\section*{Optimal blending of source-chamber and target-chamber estimates}

A soft sensor predicts film thickness from a growth-rate coefficient. Let $\theta$ be this coefficient in the \emph{target} chamber, the one for which predictions are wanted. Two estimates are at hand: $T$, from runs in the target chamber, and $S$, from runs in a \emph{source} chamber whose own coefficient may differ from $\theta$. We derive the linear combination of the two that has the smallest mean squared error. At each prompt marked \textbf{Predict}, write down your answer before reading on.

\subsection*{Premises}

The symbol $\mathrm{E}$ denotes the average over repetitions of the runs, with the two chambers held fixed. The mean squared error of an estimate $X$ of $\theta$ is $\mathrm{E}[(X-\theta)^2]$, and its square root is called the rms error.

\begin{enumerate}
\item The coefficient $\theta$ is a fixed unknown that may take any positive value. The target estimate is unbiased: $\mathrm{E}[T]=\theta$, with finite variance $A>0$.
\item The source estimate has mean $\mathrm{E}[S]=\theta+D$ and finite variance $B>0$. The chamber bias $D$ is a fixed number, the source coefficient minus the target coefficient.
\item $T$ and $S$ are independent, and $A$, $B$ and $D$ do not depend on $\theta$.
\item The variances $A$ and $B$ and the magnitude $|D|$ are known, but the sign of $D$ is not. Step 5 replaces the known magnitude by a known bound.
\item The blend has the form $X=aT+bS+c$, with real constants $a$, $b$ and $c$ chosen without using the observed values of $T$ and $S$. It is judged by its largest mean squared error over all values of $\theta$ and $D$ that the premises admit.
\end{enumerate}

No particular shape is assumed for the distributions of $T$ and $S$.

\subsection*{Step 1. The error of a general blend}

Separate each estimate into its mean and a fluctuation:
\begin{equation}
T=\theta+e_T,\qquad S=\theta+D+e_S .
\label{eq:split}
\end{equation}
By premises 1 and 2, both fluctuations have zero mean, and $\mathrm{E}[e_T^2]=A$, $\mathrm{E}[e_S^2]=B$. Inserting \eqref{eq:split} into $X=aT+bS+c$ gives
\begin{equation}
X-\theta=a\,e_T+b\,e_S+\beta,\qquad \beta=(a+b-1)\theta+bD+c ,
\label{eq:error}
\end{equation}
where the constant $\beta$ is the bias of the blend.

\paragraph{Predict.} The square of \eqref{eq:error} contains three squares and three cross terms. Which of the six vanish on averaging, and for what reasons?

\paragraph{Answer.} Because $a$, $b$ and $\beta$ are constants, they can be taken outside the averages:
\begin{equation}
\begin{split}
\mathrm{E}[(X-\theta)^2]={}&\mathrm{E}[e_T^2]\,a^2+\mathrm{E}[e_S^2]\,b^2+\beta^2\\
&+2ab\,\mathrm{E}[e_Te_S]+2a\beta\,\mathrm{E}[e_T]+2b\beta\,\mathrm{E}[e_S].
\end{split}
\end{equation}
The last two terms vanish because the fluctuations have zero mean. Independence gives $\mathrm{E}[e_Te_S]=\mathrm{E}[e_T]\,\mathrm{E}[e_S]=0$, which removes the remaining cross term. Hence
\begin{equation}
\mathrm{E}[(X-\theta)^2]=a^2A+b^2B+\bigl[(a+b-1)\theta+bD+c\bigr]^2 .
\label{eq:general}
\end{equation}
The first two terms are the variance of the blend, and the third is its squared bias.

\subsection*{Step 2. Reducing three constants to one}

\paragraph{Predict.} The constants must be chosen without knowing $\theta$ or the sign of $D$. What does this require of $a+b$, and what is the best value of $c$?

\paragraph{Answer.} If $a+b\neq1$, the squared bias in \eqref{eq:general} grows without limit as $\theta$ increases, so the largest mean squared error is infinite. If $a+b=1$, the coefficient $\theta$ drops out and the error is finite. Premise 5 therefore selects $a+b=1$. Write $b=w$ and $a=1-w$, and call $w$ the source weight.

The squared bias is now $(wD+c)^2$. For one of the two admissible signs of $D$, the terms $wD$ and $c$ add in magnitude, so
\begin{equation}
\max_{\pm}\,\bigl(\pm w|D|+c\bigr)^2=\bigl(|wD|+|c|\bigr)^2 .
\label{eq:offset}
\end{equation}
For every $w$ this is smallest at $c=0$, and the variance does not depend on $c$. The blend is thus
\begin{equation}
X=(1-w)\,T+w\,S ,
\label{eq:blend}
\end{equation}
and its mean squared error, the same for both signs of $D$, is
\begin{equation}
M(w)=(1-w)^2A+w^2C,\qquad C=B+D^2 .
\label{eq:mse}
\end{equation}
Setting $w=0$ recovers the target estimate alone, with $M(0)=A$. Setting $w=1$ recovers the source estimate alone, with $M(1)=C$. The source variance and the squared chamber bias enter through their sum $C$, so equal amounts of either have the same effect on $M$.

\subsection*{Step 3. The best weight}

\paragraph{Predict.} Suppose the chamber bias is large compared with $\sqrt{A}$. Can a small positive weight on the source still lower the error? Consider the slope of $M$ at $w=0$.

\paragraph{Answer.} It can. Differentiating \eqref{eq:mse} gives
\begin{equation}
\frac{dM}{dw}=-2(1-w)A+2wC ,
\end{equation}
which equals $-2{A}<0$ at $w=0$, whatever the value of $D$. The reduction of the target's variance term is of first order in $w$, whereas the cost $w^2C$ of admitting the source is of second order.

To find the minimum, expand \eqref{eq:mse} and complete the square:
\begin{equation}
\begin{split}
M(w)&=(A+C)\,w^2-2wA+A\\
&=(A+C)\left(w-\frac{A}{A+C}\right)^2+A-\frac{A^2}{A+C}.
\end{split}
\label{eq:square}
\end{equation}
The last two terms combine to $AC/(A+C)$, which does not depend on $w$. Since $A+C>0$, the first term is positive except at the one weight where the bracket vanishes. The minimum over all real $w$ is therefore unique. Restoring $C=B+D^2$, the best weight and its mean squared error are
\begin{equation}
\boxed{\,w^*=\frac{A}{A+B+D^2},\qquad M^*=\frac{A\,(B+D^2)}{A+B+D^2}\,}
\label{eq:best}
\end{equation}
The weight lies strictly between 0 and 1, although no such restriction was imposed. The ratio of the weights is $w^*/(1-w^*)=A/C$: each estimate is weighted in inverse proportion to its own mean squared error.

\subsection*{Step 4. What the blend gains}

\paragraph{Predict.} Does $M^*$ lie between $A$ and $C$, or below both? Can it be smaller than half of the lesser of the two?

\paragraph{Answer.} Subtract $M^*=AC/(A+C)$ from each single-estimate error:
\begin{equation}
A-M^*=\frac{A^2}{A+C}>0,\qquad C-M^*=\frac{C^2}{A+C}>0 .
\label{eq:gain}
\end{equation}
The optimal blend has a smaller mean squared error than either estimate alone. Taking the reciprocal of $M^*$ gives
\begin{equation}
\frac{1}{M^*}=\frac{1}{A}+\frac{1}{B+D^2} .
\label{eq:recip}
\end{equation}
Neither term on the right exceeds $1/\min(A,C)$, so
\begin{equation}
\tfrac12\min(A,C)\le M^*<\min(A,C).
\end{equation}
Blending can at best halve the mean squared error of the better estimate, and it does so when $A=C$.

Two limits follow from \eqref{eq:best}. For matched chambers, $D=0$, the weight and the error become
\begin{equation}
w_0=\frac{A}{A+B},\qquad M_0=\frac{AB}{A+B},
\label{eq:matched}
\end{equation}
which is inverse-variance weighting. As $|D|\to\infty$, the weight tends to zero and $M^*$ tends to $A$ from below.

\paragraph{Predict.} The optimal blend has the bias $w^*D$. Does this bias grow without limit as the chambers become more different?

\paragraph{Answer.} It does not, because the weight falls as $1/D^2$ at large $|D|$. Expanding $(|D|-\sqrt{A+B})^2\ge0$ gives $A+B+D^2\ge2|D|\sqrt{A+B}$, and hence
\begin{equation}
|w^*D|=\frac{A\,|D|}{A+B+D^2}\le\frac{A}{2\sqrt{A+B}} ,
\end{equation}
with equality at $D^2=A+B$.

\subsection*{Step 5. When the bias is bounded but not known}

Replace the known magnitude in premise 4 by the knowledge that $|D|\le\Delta$, where the bound $\Delta$ is fixed without using $T$ or $S$. Write $C_\Delta=B+\Delta^2$.

\paragraph{Predict.} Which weight now minimises the largest mean squared error? Try to answer without differentiating again.

\paragraph{Answer.} The argument for $a+b=1$ is unchanged. The largest squared bias over $|D|\le\Delta$ is \eqref{eq:offset} with $\Delta$ in place of $|D|$, so $c=0$ remains best. For any fixed $w$, the error \eqref{eq:mse} is a nondecreasing function of $D^2$, and its largest value is $(1-w)^2A+w^2C_\Delta$. This is the function minimised in Step 3, with $C_\Delta$ in place of $C$. Therefore
\begin{equation}
w_\Delta=\frac{A}{A+C_\Delta},\qquad
M(w_\Delta)\le M_\Delta=\frac{A\,C_\Delta}{A+C_\Delta}
\quad\text{for } |D|\le\Delta .
\label{eq:minimax}
\end{equation}
By \eqref{eq:gain}, $M_\Delta<A$. The blend thus improves on the target estimate for every bias within the bound.

\paragraph{Predict.} Suppose the bound was set too low, so that in fact $|D|>\Delta$. Does the advantage over the target estimate end as soon as the bound is crossed?

\paragraph{Answer.} There is a margin. The first line of \eqref{eq:square}, with the true $C=B+D^2$, gives
\begin{equation}
M(w)-A=w\,\bigl[(A+C)\,w-2{A}\bigr].
\end{equation}
Since $w_\Delta>0$, the inequality $M(w_\Delta)<A$ is equivalent to $(A+C)\,w_\Delta<2{A}$. Inserting \eqref{eq:minimax} turns this into $A+C<2(A+C_\Delta)$, that is,
\begin{equation}
D^2<A+B+2\Delta^2 .
\label{eq:upper}
\end{equation}
When $D^2$ exceeds the right-hand side, the blend is worse than the target estimate alone. Putting $\Delta=0$ shows that inverse-variance weighting improves on the target estimate when $D^2<A+B$.

\paragraph{Predict.} With the weight $w_\Delta$, must the blend also beat the source estimate for every bias within the bound?

\paragraph{Answer.} It need not. From \eqref{eq:mse},
\begin{equation}
M(w)-C=(1-w)\bigl[(1-w)A-(1+w)\,C\bigr].
\end{equation}
At $w=w_\Delta$ the factor $1-w$ is positive, and $(1-w)/(1+w)=C_\Delta/(2{A}+C_\Delta)$. The inequality $M(w_\Delta)<C$ is therefore equivalent to
\begin{equation}
D^2>\frac{A\,C_\Delta}{2{A}+C_\Delta}-B .
\label{eq:lower}
\end{equation}
If the right-hand side is positive, the source estimate alone is better at sufficiently small bias. The two inequalities \eqref{eq:gain} belong to the weight computed from the true $D^2$. For a weight computed from a bound, the corresponding conditions are \eqref{eq:upper} and \eqref{eq:lower}.

\subsection*{Step 6. From runs to variances}

Consider a model of two SiGe epitaxy reactors running the same recipe, in which the mean thickness is the growth-rate coefficient times the growth time. The target reactor supplies $n$ thickness readings $h_i$ and the source reactor supplies $m$ readings $h'_j$, all for the same known growth time $t$:
\begin{equation}
h_i=\theta\,t+\varepsilon_i,\qquad h'_j=(\theta+D)\,t+\varepsilon'_j .
\end{equation}
The errors $\varepsilon_i$ and $\varepsilon'_j$ are taken to be mutually independent, with zero mean and a common known variance $\sigma^2$. Define the estimates from the mean readings as $T=\bar h/t$ and $S=\bar h'/t$. They have the means $\theta$ and $\theta+D$, and they are independent because they share no error term.

The fluctuation of $T$ is the sum of $n$ independent terms $\varepsilon_i/(nt)$, each of variance $\sigma^2/(nt)^2$. Adding these variances, and doing the same for $S$, gives
\begin{equation}
A=\frac{\sigma^2}{n\,t^2},\qquad B=\frac{\sigma^2}{m\,t^2}.
\label{eq:variances}
\end{equation}
The weight in \eqref{eq:matched} becomes $w_0=m/(n+m)$, which amounts to pooling all the readings as if they came from one reactor.

\paragraph{Predict.} How many additional target runs are the $m$ source runs worth? Does that number grow without limit with $m$?

\paragraph{Answer.} Define the equivalent number of runs $n_{\mathrm{eq}}$ by $C_\Delta=\sigma^2/(n_{\mathrm{eq}}t^2)$. With \eqref{eq:variances},
\begin{equation}
n_{\mathrm{eq}}=\frac{m}{1+m\,t^2\Delta^2/\sigma^2}.
\label{eq:neq}
\end{equation}
Substituting into \eqref{eq:minimax} gives
\begin{equation}
w_\Delta=\frac{n_{\mathrm{eq}}}{n+n_{\mathrm{eq}}},\qquad
M_\Delta=\frac{\sigma^2}{(n+n_{\mathrm{eq}})\,t^2}.
\end{equation}
The guaranteed error is the variance formula for a target estimate with $n$ replaced by $n+n_{\mathrm{eq}}$. For $\Delta>0$, the number $n_{\mathrm{eq}}$ rises with $m$ towards the finite limit $\sigma^2/(t\Delta)^2$, because further source runs reduce $B$ and leave $\Delta^2$ unchanged.

\subsection*{Step 7. Numerical illustration}

A growth-rate coefficient is to be transferred between the two model SiGe reactors of Step 6. Take $n=4$ target runs and $m=36$ source runs, each lasting 250 s, with made-up mean thicknesses of 51.0 nm in the target and 50.0 nm in the source. Assume a scatter of $\sigma=1.5$ nm per reading and a bias bound of $\Delta=2$ pm/s. Both are assumed parameters, and the results below are those of the model.

The two estimates are $T=204.0$ pm/s and $S=200.0$ pm/s. Equation \eqref{eq:variances} gives $A=9$ $(\mathrm{pm/s})^2$ and $B=1$ $(\mathrm{pm/s})^2$, so that $C_\Delta=5$ $(\mathrm{pm/s})^2$.

\paragraph{Predict.} Pooling would give the source the weight $w_0=0.900$. Is $w_\Delta$ above or below this value, and is it above or below $1/2$?

\paragraph{Answer.} It is below $w_0$ because $C_\Delta>B$, and above $1/2$ because $C_\Delta<A$. Equations \eqref{eq:minimax} and \eqref{eq:blend} give
\begin{equation}
w_\Delta=0.643,\qquad X=201.4\ \mathrm{pm/s},\qquad
\sqrt{M_\Delta}=1.79\ \mathrm{pm/s}.
\end{equation}
By \eqref{eq:neq}, the 36 source runs are worth $n_{\mathrm{eq}}=7.2$ target runs, against a limit of 9.0 as $m\to\infty$.

The table lists the rms error $\sqrt{M(w)}$ from \eqref{eq:mse}, in pm/s, for matched chambers, for a bias at the bound, and for a bias of three times the bound.

\begin{center}
\begin{tabular}{lcccc}
\hline
Estimate & $w$ & $D=0$ & $|D|=\Delta$ & $|D|=3\Delta$\\
\hline
Target alone & 0 & 3.00 & 3.00 & 3.00\\
Blend with $w_\Delta$ & 0.643 & 1.25 & 1.79 & 4.05\\
Pooled readings & 0.900 & 0.95 & 2.03 & 5.48\\
Source alone & 1 & 1.00 & 2.24 & 6.08\\
\hline
\end{tabular}
\end{center}

Of these four estimates, pooling is best for matched chambers, the blend with $w_\Delta$ is best at the bound, and the target estimate is best at three times the bound. By \eqref{eq:lower} and \eqref{eq:upper}, the blend beats the source estimate for $|D|>0.978$ pm/s and beats the target estimate for $|D|<4.24$ pm/s.

The rms error of each of the four estimates is plotted against the true bias $|D|$, for $A=9$ $(\mathrm{pm/s})^2$, $B=1$ $(\mathrm{pm/s})^2$ and $\Delta=2$ pm/s, together with the least error $\sqrt{M^*}$, reached with the weight $w^*$ when $|D|$ is known. Pooling touches this lowest curve at $D=0$, and the blend with $w_\Delta$ touches it at $|D|=\Delta$. Both of these fixed weights do worse than the target alone at large bias, whereas $\sqrt{M^*}$ stays below $\sqrt{A}$ throughout.

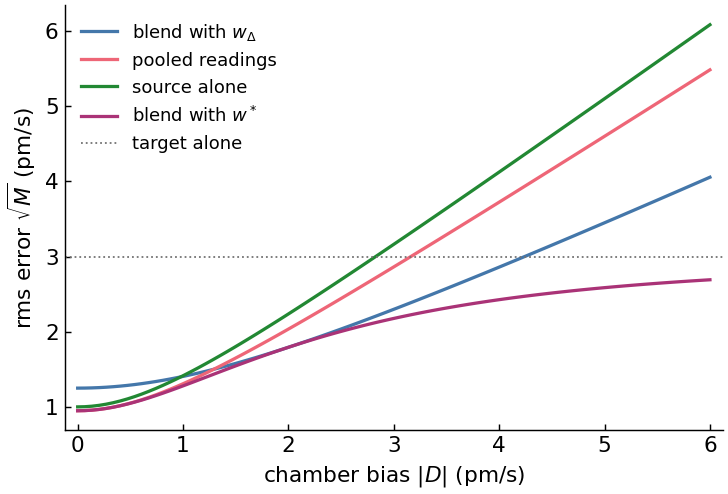

For a later target run lasting $t_p=400$ s, the soft sensor predicts a mean thickness of $X\,t_p=80.6$ nm. The error in this mean thickness is $(X-\theta)\,t_p$. For every chamber bias within the assumed bound, its rms value is at most $t_p\sqrt{M_\Delta}=0.72$ nm, compared with $t_p\sqrt{A}=1.20$ nm from the target runs alone.